Working notes: Blume–Maleev equations and the chiral term for a poled cycloid

1. Premises and conventions

I treat elastic magnetic and nuclear scattering of neutrons in the first Born approximation. The incident wavevector is k, the final one is k′, and Q = k − k′ ≠ 0. The spatial matrix element of a potential V(r) is then ∫ exp(iQ·r) V(r) d³r, and I use the same sign of the exponent in every Fourier transform. A hat marks a unit vector, a star the complex conjugate. P, P′, M and σ are vectors, and the components of σ are the Pauli matrices. I write Σ for the differential cross-section dσ/dΩ, to keep it apart from σ.

Nuclear spins are unpolarised and I keep the coherent part of the nuclear scattering, so the nuclear amplitude is a number N times the unit matrix. The magnetic potential is −μₙ·B(r) with μₙ = gσ, where g is a real constant. The field B comes from a static magnetisation m(r) without free currents.

2. Why M is perpendicular to Q

Without free currents curl H = 0, which in Fourier space reads Q × H(Q) = 0. So H(Q) = h Q̂ with some number h. From div B = 0 I get Q̂·B(Q) = 0. Inserting B = μ₀(H + m) gives h = −Q̂·m(Q), hence

B(Q) = μ₀ [m(Q) − Q̂ (Q̂·m(Q))] = μ₀ m⊥(Q).

The Born amplitude is −mₙ/(2πħ²) times the matrix element of the potential, with mₙ the neutron mass. The complete amplitude is therefore a 2×2 matrix in spin space,

A = N + σ·M, M = [mₙ g μ₀/(2πħ²)] m⊥(Q), M·Q̂ = 0.

The bracket in front of m⊥ is real. Any complex character of M beyond a common phase comes from the magnetic structure.

3. Spin algebra

An incident beam of polarisation P has the density matrix ρ = (1 + P·σ)/2. The unnormalised density matrix after scattering is AρA†, with A† = N* + σ·M*. So

Σ = Tr(AρA†), P′Σ = Tr(σAρA†).

I need three facts: Tr 1 = 2, Tr σᵢ = 0, Tr σᵢσⱼ = 2δᵢⱼ. I also need the product rule

(σ·a)(σ·b) = a·b + iσ·(a × b),

valid for vectors a and b with ordinary complex numbers as components. For a matrix written as s + σ·w, half the trace gives s, and half the trace with σ gives w. I call s the scalar part and w the vector part.

4. Cross-section

The trace is cyclic, so Σ = Tr(ρA†A). With the product rule,

A†A = (N* + σ·M*)(N + σ·M)
= |N|² + M·M* + σ·(N*M + NM*) + iσ·(M* × M).

Tracing with ρ keeps the scalar part and projects the vector part on P:

Σ = |N|² + M·M* + P·(NM* + N*M) + iP·(M* × M). (1)

The last term is the chiral term.

5. Final polarisation

I split ρ into its two parts. The part 1/2 contributes the vector part of AA†. Here the order of the factors is reversed relative to section 4:

AA† = |N|² + M·M* + σ·(NM* + N*M) + iσ·(M × M*).

Since M × M* = −M* × M, this contributes

NM* + N*M − iM* × M.

The part P·σ/2 contributes the vector part of A(P·σ)A†, which has four pieces.

(a) |N|² P·σ gives P|N|².

(b) N(σ·P)(σ·M*) gives iN P × M* = −iN M* × P.

(c) N*(σ·M)(σ·P) gives iN* M × P.

(d) (σ·M)(σ·P)(σ·M*) needs the product rule twice. The first product is M·P + iσ·(M × P). Multiplying by σ·M* on the right, the vector part is

(M·P)M* + i·i (M × P) × M* = (M·P)M* + M* × (M × P).

The double cross product is M* × (M × P) = M(M*·P) − P(M*·M). Piece (d) is therefore

M(P·M*) + M*(P·M) − P(M·M*).

Pieces (b) and (c) combine to i(N*M − NM*) × P. Adding everything,

P′Σ = P|N|² + NM* + N*M + i(N*M − NM*) × P
+ M(P·M*) + M*(P·M) − P(M·M*) − iM* × M. (2)

Equations (1) and (2) are the Blume–Maleev equations for one fixed scattering structure. The chiral vector enters (1) with +i and (2) with −i, because (1) contains A†A and the P-independent part of (2) contains AA†.

6. What the chiral term measures

I write M = X + iY with real vectors X and Y. Then M* × M = (X − iY) × (X + iY) = 2i X × Y, so

iM* × M = −2 X × Y. (3)

This is real, as a cross-section requires. It vanishes exactly when X and Y are parallel or one of them is zero, that is, when M is a complex number times a real vector. A collinear modulation with a common phase therefore has no chiral term. X and Y are both perpendicular to Q, so the chiral vector lies along Q. An incident polarisation perpendicular to Q does not detect it in Σ.

7. Polarisation along Q

I take x̂ = Q̂ and ŷ, ẑ completing a right-handed set. Let C = ix̂·(M* × M), a real number. For a fully polarised beam P = sx̂ with s = ±1, all terms with P·M or P·M* vanish because M is perpendicular to Q. Equation (1) becomes

Σ = |N|² + M·M* + sC.

I project (2) on the incident direction sx̂. The interference terms drop out: NM* + N*M has no x component, and a cross product with P is perpendicular to P. What remains is

sx̂·P′Σ = |N|² − M·M* − sC.

The intensity with the final spin parallel to the incident one is half the sum of these two expressions; the intensity with reversed spin is half the difference:

non-spin-flip: |N|²,
spin-flip: M·M* + sC. (4)

So for P along Q all magnetic scattering is spin-flip. The two spin-flip intensities, for s = +1 and s = −1, differ by 2C.

8. Amplitude of a cycloid

I now describe poled TbMnO₃ by a model crystal. It has orthogonal axes a, b, c with â × b̂ = ĉ and one magnetic site per cell at the lattice vectors R. The assumed magnetic order is a cycloid in the bc plane that propagates along b:

m(R) = m_b b̂ cos(q·R) + χ m_c ĉ sin(q·R), q = (2πδ/b) b̂, χ = ±1,

with m_b and m_c positive. The chirality between neighbours along b follows from the subtraction formula of the sine:

m(R) × m(R + b b̂) = χ m_b m_c sin(2πδ) â.

It changes sign with χ.

I look at the satellite Q = τ + κq, where κ = ±1 and τ is a reciprocal lattice vector. There exp(iQ·R) = exp(iκq·R). With α = q·R,

cos α exp(iκα) = [1 + exp(2iκα)]/2,
sin α exp(iκα) = iκ[1 − exp(2iκα)]/2.

If 2q is not a reciprocal lattice vector, the terms with exp(2iκα) average to zero over a large crystal. The Fourier amplitude per cell is then proportional to

m_b b̂ + iκχ m_c ĉ.

The other factors are real if the moment density at each site is inversion-symmetric with a fixed direction. The nuclei are taken as lattice-periodic, and q is not a reciprocal lattice vector, so N = 0 at the satellite.

I choose τ = (2πH/a) â with H > 0. Then Q lies in the ab plane at an angle θ from a:

x̂ = Q̂ = cos θ â + κ sin θ b̂, tan θ = (δ/b)/(H/a).

With ẑ = ĉ I have ŷ = ẑ × x̂ = cos θ b̂ − κ sin θ â. Projecting perpendicular to Q leaves cos θ ŷ from b̂ and ẑ from ĉ. So, with a real constant K,

M = K(u ŷ + iκχ v ẑ), u = m_b cos θ, v = m_c.

Here X = Ku ŷ and Y = Kκχv ẑ. Equation (3) gives iM* × M = −2K²κχuv x̂, and with P = P_x x̂ equation (1) becomes

Σ = K²[u² + v² − 2κχuv P_x]. (5)

For P_x = κχ this is K²(u − v)². A single domain whose projected ellipse is a circle, u = v, is then extinguished at that satellite. For the opposite polarisation the intensity is K²(u + v)².

9. The electric field and the domains

I assume that the crystal without magnetic order is inversion-symmetric. Inversion about a magnetic site moves the moment from R to −R and leaves its direction unchanged, because a moment is an axial vector. In m(R) the sine changes sign, so χ → −χ. An electric polarisation changes sign too. If the χ = +1 domain carries an electric polarisation, the χ = −1 domain carries the opposite one. I assume this polarisation to be along +c for χ = +1. A field along +c then lowers the energy of the χ = +1 domain relative to the other.

Let f be the volume fraction of χ = +1 and η = f − (1 − f) = 2f − 1. I assume that different domains do not interfere, so Σ and P′Σ are averaged over the domains. Both are linear in χ here, and χ is replaced by η:

Σ = K²[u² + v² − 2κηuv P_x],
P′_x = [−P_x(u² + v²) + 2κηuv] / [u² + v² − 2κηuv P_x]. (6)

The second line follows from (2) with N = 0 and P·M = 0. An unpolarised beam leaves with P′_x = 2κηuv/(u² + v²). If the field and the whole poling history are inverted, the fractions are exchanged, η changes sign, and the intensities for P_x and −P_x are interchanged.

10. Numbers for the poled cycloid

All inputs are assumed parameters of the model: a = 5 Å, b = 6 Å, δ = 0.3, H = 4, m_b = 4 and m_c = 3 Bohr magnetons, a domain fraction f = 0.9 after poling along +c, and an incident polarisation of magnitude P₀ = 0.9 along or against Q.

The geometry gives tan θ = 0.0625 and cos θ = 0.9981. So u = 3.99 and v = 3.00 in Bohr magnetons, 2uv/(u² + v²) = 0.961, and η = 0.800.

For the satellite κ = +1, in units of K²(u² + v²), equation (6) gives

P_x = +P₀: Σ = 0.308, P′_x = −0.427,
P_x = −P₀: Σ = 1.69, P′_x = 0.986.

The intensity ratio Σ(−P₀)/Σ(+P₀) is 5.48. At κ = −1 the two intensities are interchanged, and an unpolarised beam at κ = +1 leaves with P′_x = 0.768.

For P_x = +P₀ the final polarisation is smaller in magnitude than P₀, although every scattered neutron has flipped its spin. The incident beam contains both spin states, and by (4) they flip with different probabilities. In this model the poled state thus shows up as a ratio of 5.48 between two intensities measured without analysing the final spin.

How does this ratio depend on the domain fraction and on the polarisation of the incident beam? The plot shows Σ(−P₀)/Σ(+P₀) at the satellite κ = +1 against f for three values of P₀, with m_b = 4 and m_c = 3 Bohr magnetons and a, b, δ and H fixed at the values above. All curves pass through 1 at f = 1/2, where the two domains balance, and on the logarithmic scale they rise more steeply for larger P₀.

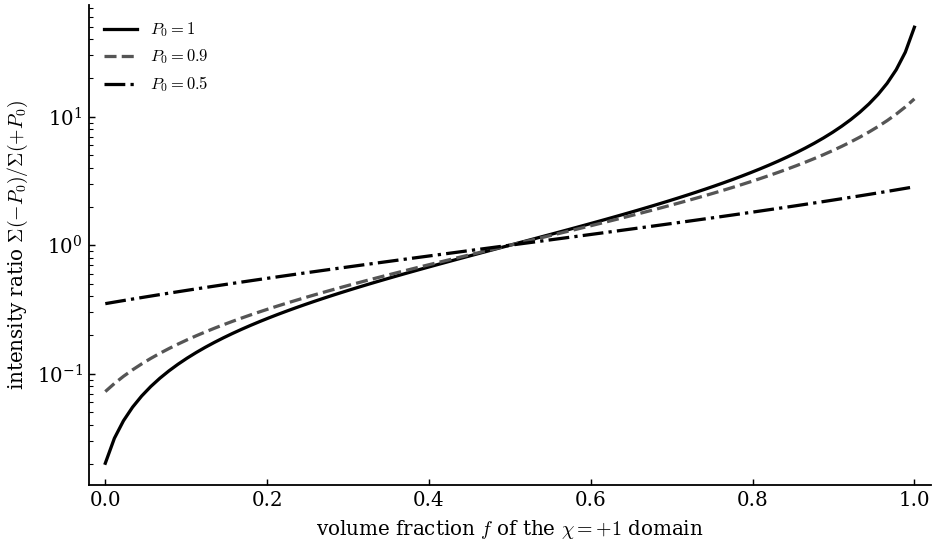

